\section*{Two heat nodes for an explosive front}

I take a film in which a melt layer of thickness $d$ travels at speed $v>0$ into amorphous material at $T_0$. The leading interface, at $T_a$, melts the amorphous phase; the trailing interface, at $T_c$, freezes the melt to crystal. My premises are steady planar motion, no heat loss, one density, and one constant heat capacity $c$ per volume for all phases. The latent heats per volume, $L_a$ for melting the amorphous phase and $L_c$ for freezing to crystal, are positive constants, and $H=L_c-L_a$. The amorphous phase melts in equilibrium at $T_{al}$, the crystal at $T_m$, with $T_0<T_{al}<T_m$.

\subsection*{The smallest model}

I keep two temperatures, one per interface, joined by a melt of conductivity $k$. Let $q$ be the heat flux conducted forward from the trailing node to the leading one, and $e=q/v$ the heat passed forward per volume of film converted. With the same kinetic coefficient $b$ at both interfaces,
\begin{equation}
v=b(T_m-T_c),\qquad v=b(T_a-T_{al}).
\end{equation}
Material enters the leading node at $T_0$ and leaves it as melt at $T_a$. It then enters the trailing node and leaves as crystal at $T_c$. The two energy balances are
\begin{equation}
e=L_a+c(T_a-T_0),\qquad L_c=e+c(T_c-T_a).
\end{equation}
These are four linear equations for $T_a,T_c,v,e$. Eliminating $e$ removes $T_a$ as well, and I get
\begin{equation}
T_c=T_f\equiv T_0+\frac{H}{c},\qquad v=b(T_m-T_f),\qquad T_a=T_{al}+T_m-T_f .
\end{equation}
The energy balance fixes the freezing temperature, and the freezing law then selects the speed.

The melt link supplies the last condition, $q=k(T_f-T_a)/d$, so
\begin{equation}
d_{2}=\frac{k\,(T_f-T_a)}{v\,[L_a+c(T_a-T_0)]}.
\end{equation}
For $v>0$ the melting law gives $T_a>T_{al}>T_0$, and the bracket is positive. A positive thickness therefore requires $T_a<T_f$. Together with $v>0$ this means
\begin{equation}
\frac{T_{al}+T_m}{2}<T_f<T_m .
\end{equation}
Conversely, every $T_f$ in this window gives positive $v$ and positive finite $d_2$.

\subsection*{Numbers}

No thermal data for the melt enter from measurement here, so I use a model film of the amorphous-silicon kind. Its assumed parameters are $T_m=$ 1700 K, $T_{al}=$ 1450 K, $b=$ 0.1 m/(s K), $c=$ 2.5 J/(cm$^3$ K), $L_a=$ 3200 J/cm$^3$, $L_c=$ 4200 J/cm$^3$ and $k=$ 50 W/(m K). The window is then 1575 K $<T_f<$ 1700 K, or 1175 K $<T_0<$ 1300 K. I insert three starting temperatures into the closed form:

\begin{center}
\begin{tabular}{ccccl}
$T_0$ (K) & $T_f$ (K) & $v$ (m/s) & $T_a$ (K) & outcome\\ \hline
1150 & 1550 & 15 & 1600 & no front: $T_a>T_f$\\
1230 & 1630 & 7 & 1520 & front\\
1320 & 1720 & −2 & 1430 & no front: $v<0$
\end{tabular}
\end{center}

The cold start fails although its algebraic speed is positive: heat would have to flow from the colder trailing node to the hotter leading one. For the middle row, $d_2=$ 200 nm.

$T_0$ is varied in the figure, which shows the algebraic interface temperatures $T_f$ and $T_a$ with all other parameters of the model film held fixed. The two lines cross at $T_0=$ 1175 K, and $T_f$ reaches $T_m$ at $T_0=$ 1300 K. Only between these edges is the trailing interface both hotter than the leading one and colder than $T_m$, as a front requires.

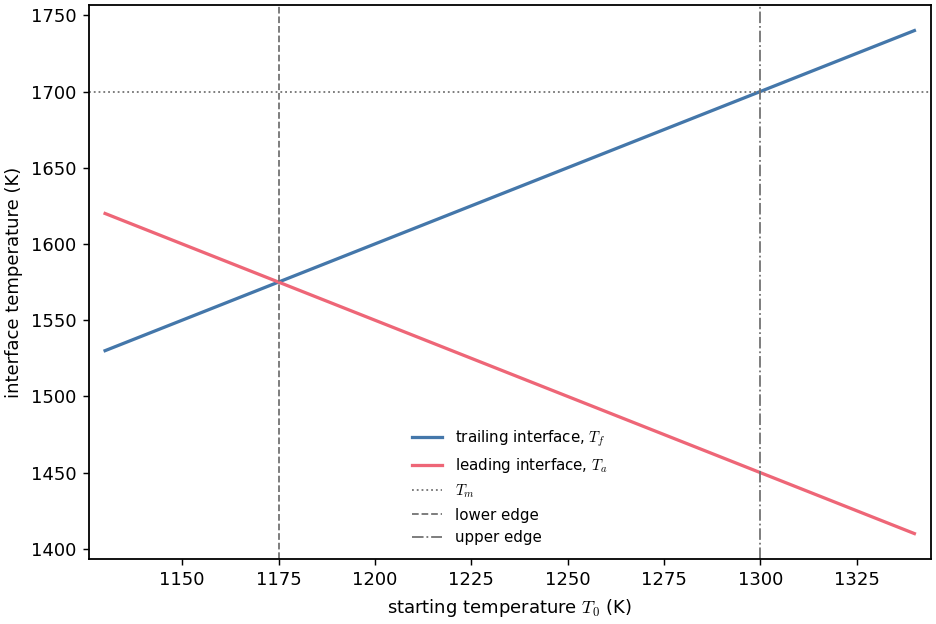

\subsection*{Comparison with the general statement}

Now I let the temperature vary continuously and the coefficients differ, $b_a$ for melting and $b_c$ for freezing. With $\xi=x-vt$, the heat equation in each phase is
\begin{equation}
kT''+vcT'=0,
\end{equation}
with that phase's own $k$. Its solutions are a constant plus a multiple of $e^{-vc\xi/k}$. Boundedness as $\xi\to-\infty$ leaves only the constant in the crystal, so no heat is conducted backward. Far ahead the film is at $T_0$ without a gradient. Balances taken from there to the melt side of the leading interface, and across the melt to the crystal, reproduce the two node balances, with $q$ taken at the leading interface. Hence
\begin{equation}
T_c=T_f,\qquad v=b_c(T_m-T_f),\qquad T_a=T_{al}+\frac{b_c}{b_a}(T_m-T_f).
\end{equation}

At a plane in the melt where the temperature is $T$, the same balance gives $q(T)=v[L_c-c(T_f-T)]$. Since $q=-k\,dT/d\xi$,
\begin{equation}
d=\int_{T_a}^{T_f}\frac{k\,dT}{q(T)}
=\frac{k}{cv}\ln\frac{L_c}{L_c-c(T_f-T_a)} .
\end{equation}
The last denominator equals $L_a+c(T_a-T_0)>0$, so $d$ is positive and finite exactly when $T_a<T_f$. The general window follows:
\begin{equation}
\frac{b_aT_{al}+b_cT_m}{b_a+b_c}<T_f<T_m .
\end{equation}
Setting $b_a=b_c=b$ returns the two-node window and speed without any correction.

The thickness does differ. The two-node link uses the flux at $T_a$ throughout, while $q(T)$ rises with $T$; thus $d_2>d$. In the middle row the continuous melt has $d=$ 193 nm, and $d_2$ exceeds it by 3.5\%. As $T_f$ falls to the lower edge, both thicknesses vanish and their ratio tends to 1.

The lower edge also bounds the speed:
\begin{equation}
v<\frac{b_ab_c}{b_a+b_c}\,(T_m-T_{al}).
\end{equation}
For the model film this bound is 12.5 m/s. It is approached as the melt layer closes, and it does not depend on the latent heats or on $c$.